## Opposite additivity of the local and gradient kinetic energies

### Scaling and signs

We use atomic units, with lengths in bohr. The dilation $\rho(\mathbf r)\to\zeta^3\rho(\zeta\mathbf r)$ conserves the electron number and must multiply the non-interacting kinetic energy by $\zeta^2$. It multiplies $\int\rho^p\,d^3r$ by $\zeta^{3p-3}$ and $\int\rho^q|\nabla\rho|^2d^3r$ by $\zeta^{3q+5}$. Hence $p=5/3$ and $q=-1$, the powers in the Thomas–Fermi and von Weizsäcker functionals for an unpolarised density:

$$T_{TF}=C_F\int\rho^{5/3}d^3r,\qquad C_F=\tfrac3{10}(3\pi^2)^{2/3},\qquad T_W=\frac18\int\frac{|\nabla\rho|^2}{\rho}\,d^3r .$$

For positive densities with finite functionals, put $\rho=\rho_A+\rho_B$ and $\Delta T=T[\rho]-T[\rho_A]-T[\rho_B]$. Since $\rho^{5/3}=\rho_A\rho^{2/3}+\rho_B\rho^{2/3}\ge\rho_A^{5/3}+\rho_B^{5/3}$,

$$\Delta T_{TF}\ge0 .$$

This cost of filling one local Fermi sphere with the electrons of both fragments is the Gordon–Kim model of Pauli repulsion. Putting the gradient terms over a common denominator gives the opposite sign:

$$\Delta T_W=-\frac18\int\frac{\rho_A\rho_B}{\rho}\left|\nabla\ln\frac{\rho_A}{\rho_B}\right|^2d^3r\le0. \tag{1}$$

Because $T_W[N\rho]=NT_W[\rho]$ for $N>0$, this subadditivity is equivalent to convexity.

### Two hydrogen atoms

Model H₂ by frozen 1s densities $\rho_{A,B}=(\zeta^3/\pi)e^{-2\zeta r_{A,B}}$ centred a distance $R$ apart. Each has $T_W=\zeta^2/2$ and $T_{TF}=t_0\zeta^2$, where $t_0=27C_F/(125\pi^{2/3})$ equals 0.289. Dilation leaves one dimensionless parameter, $x=\zeta R$:

$$\Delta T_{TF}=\zeta^2t(x),\qquad\Delta T_W=-\zeta^2w(x).$$

Take $\lambda=(r_A+r_B)/R$ and $\mu=(r_A-r_B)/R$, with $d^3r=(\pi R^3/4)(\lambda^2-\mu^2)\,d\lambda\,d\mu$. The squared gradient in (1) becomes $16\zeta^2(1-\mu^2)/(\lambda^2-\mu^2)$. Integrating over $\lambda\ge1$ and using the symmetry in $\mu$ gives

$$w=\frac{x^2e^{-x}}2\int_0^1\frac{1-\mu^2}{\cosh x\mu}\,d\mu, \tag{2}$$

$$t=\frac{t_0e^{-k}}2\int_0^1\left[2+2k+k^2(1-\mu^2)\right]g(x\mu)\,d\mu, \tag{3}$$

where $k=5x/3$ and $g(u)=(2\cosh u)^{5/3}-2\cosh(5u/3)$.

**Small $x$.** Expanding the integrands,

$$t=t_0\left[2^{5/3}-2-\tfrac5{27}\,2^{5/3}x^2+O(x^3)\right],\qquad w=\frac{x^2}3\left[1-x+O(x^2)\right].$$

Coincident densities cost $t(0)$, equal to 0.340, in the local term and gain nothing in the gradient term.

**Large $x$.** Substitute $u=x\mu$ and extend the integrals to infinity. Since $g\sim\frac53e^{-u/3}$ and $\operatorname{sech}u\sim2e^{-u}$, this changes $t$ and $w$ by $O(e^{-2x})$. The zeroth and second moments of $\operatorname{sech}u$ on the half-line are $\pi/2$ and $\pi^3/8$, so

$$w\simeq\frac\pi4\,xe^{-x}\left(1-\frac{\pi^2}{4x^2}\right),$$

$$t\simeq\frac{25}{18}t_0G_0\,xe^{-5x/3}\left[1+\frac6{5x}+\frac{18/25-G_2/G_0}{x^2}\right].$$

Here $G_n=\int_0^\infty u^ng\,du$, with $G_0$ = 4.63 and $G_2$ = 89.7. The last term in the bracket is small when $x$ is well above $\sqrt{G_2/G_0}$ = 4.4. The gradient gain decays more slowly than the local cost. Between its two limits $w$ peaks at $x$ = 1.67, where it equals 0.141.

### Spin and the crossover

For a spatially uniform spin polarisation, spin scaling, $T[\rho_\uparrow,\rho_\downarrow]=\frac12T[2\rho_\uparrow]+\frac12T[2\rho_\downarrow]$, leaves $T_W$ unchanged and multiplies $T_{TF}$ by a factor $s$. The singlet has $s=1$ and the fully polarised triplet has $s=2^{2/3}$. Measure each state from fragments with its own spin polarisation. The model $T_{TF}+cT_W$, with weight $c>0$, then gives

$$\Delta T=\zeta^2\left[s\,t(x)-c\,w(x)\right]. \tag{4}$$

This is positive at $x=0$ and negative at large $x$, so it changes sign at a crossover $x_c$ where $t/w=\eta\equiv c/s$. The crossover distance scales as $1/\zeta$. Multiplying both densities by $N$ replaces $\eta$ by $\eta N^{-2/3}$.

For $\eta\to\infty$ the small-$x$ expansions give

$$x_c=y+\tfrac12y^2+O(y^3),\qquad y=\sqrt{3t(0)/\eta}.$$

For $\eta\to0$ we use $t/w=Ke^{-2x/3}[1+6/(5x)+O(x^{-2})]$, where $K=50t_0G_0/(9\pi)$ equals 2.37. Taking logarithms,

$$x_c=L+\frac9{5L}+O(L^{-2}),\qquad L=\frac32\ln\frac K\eta .$$

As $c\to0$, the triplet crossover therefore lies beyond the singlet one by $\Delta x_c\to\ln2$.

With an assumed exponent $\zeta$ = 1 and assumed weights $c=1$ and $c=1/9$, equations (2)–(4) give these crossover distances for the model:

| $c$ | Singlet (bohr) | Triplet (bohr) |
|---|---|---|
| 1 | 1.54 | 2.03 |
| 1/9 | 4.45 | 5.15 |

### Singlet and triplet wavefunctions

Two opposite spins in the orbital $\sqrt{\rho/2}$ have kinetic energy $T_W[\rho]$, and each isolated atom has kinetic energy $\zeta^2/2$. Thus $-\zeta^2w$ is the kinetic energy change on delocalising both electrons into this singlet.

For the triplet, form the determinant of $a=\sqrt{\rho_A}$ and $b=\sqrt{\rho_B}$. The same coordinates give the overlap $S=e^{-x}(1+x+x^2/3)$ and the kinetic matrix element $T_{ab}=\frac12\zeta^2e^{-x}(1+x-x^2/3)$. Subtracting $\zeta^2$ from the kinetic energy $(\zeta^2-2ST_{ab})/(1-S^2)$ leaves

$$\Delta T_{\rm det}=\frac{2\zeta^2x^2Se^{-x}}{3(1-S^2)}>0 .$$

This behaves as $2\zeta^2(1-x)$ at small $x$ and as $\frac29\zeta^2x^4e^{-2x}(1+3/x)$ at large $x$.

The model's kinetic energy changes, in eV and with $c=1$ in (4), are:

| $R$ (bohr) | $\zeta^2t$ | $-\zeta^2w$ | Singlet, (4) | Triplet, (4) | $\Delta T_{\rm det}$ |
|---|---|---|---|---|---|
| 1.4 | 4.36 | −3.74 | 0.623 | 3.18 | 15.2 |
| 1.8 | 2.96 | −3.82 | −0.868 | 0.869 | 10.6 |
| 4 | 0.202 | −1.35 | −1.15 | −1.03 | 1.04 |

The middle distance lies between the two crossovers, and there (4) has the signs of both wavefunction results: negative for the singlet and positive for the triplet. At the shortest distance the local term makes (4) positive for both states. At the longest the gradient term makes it negative for both, whereas the triplet determinant, whose density $(a^2+b^2-2Sab)/(1-S^2)$ differs from the superposition, keeps a positive kinetic cost.

The plot below follows these five kinetic energy changes as functions of $R$, for $\zeta$ = 1 and $c$ = 1. The local cost decays faster than the gradient gain, so (4) turns negative at 1.54 bohr for the singlet and at 2.03 bohr for the triplet, and both curves then approach $-\zeta^2w$. The determinant lies above the model triplet throughout and falls towards zero without changing sign.

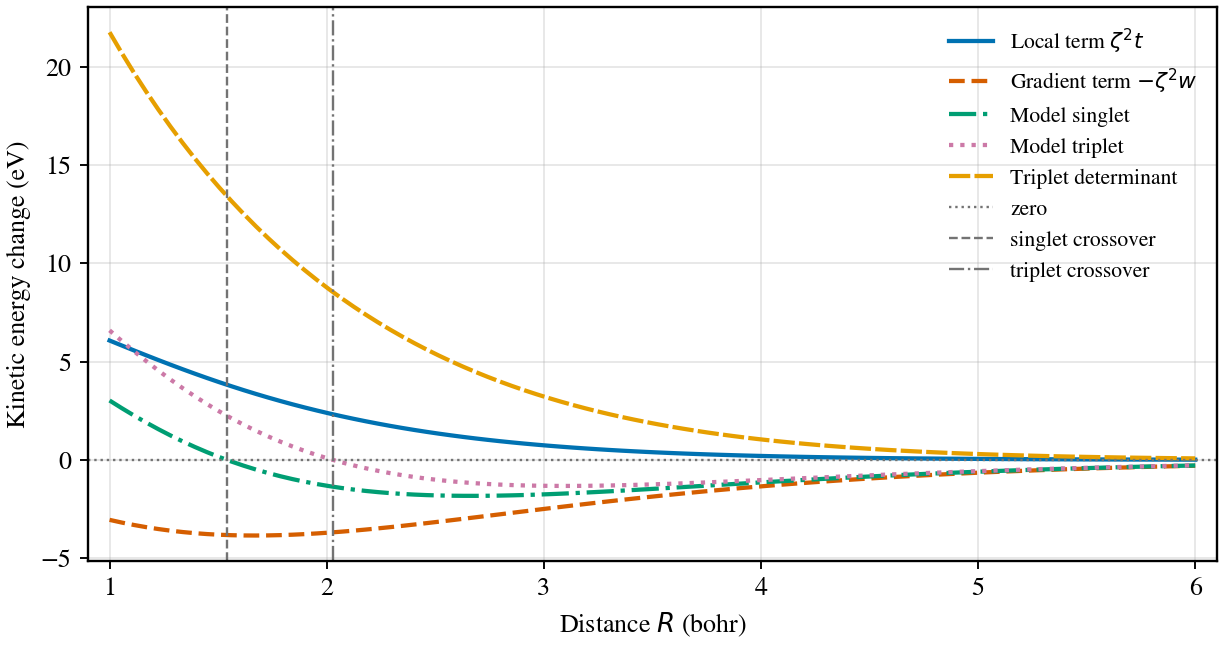

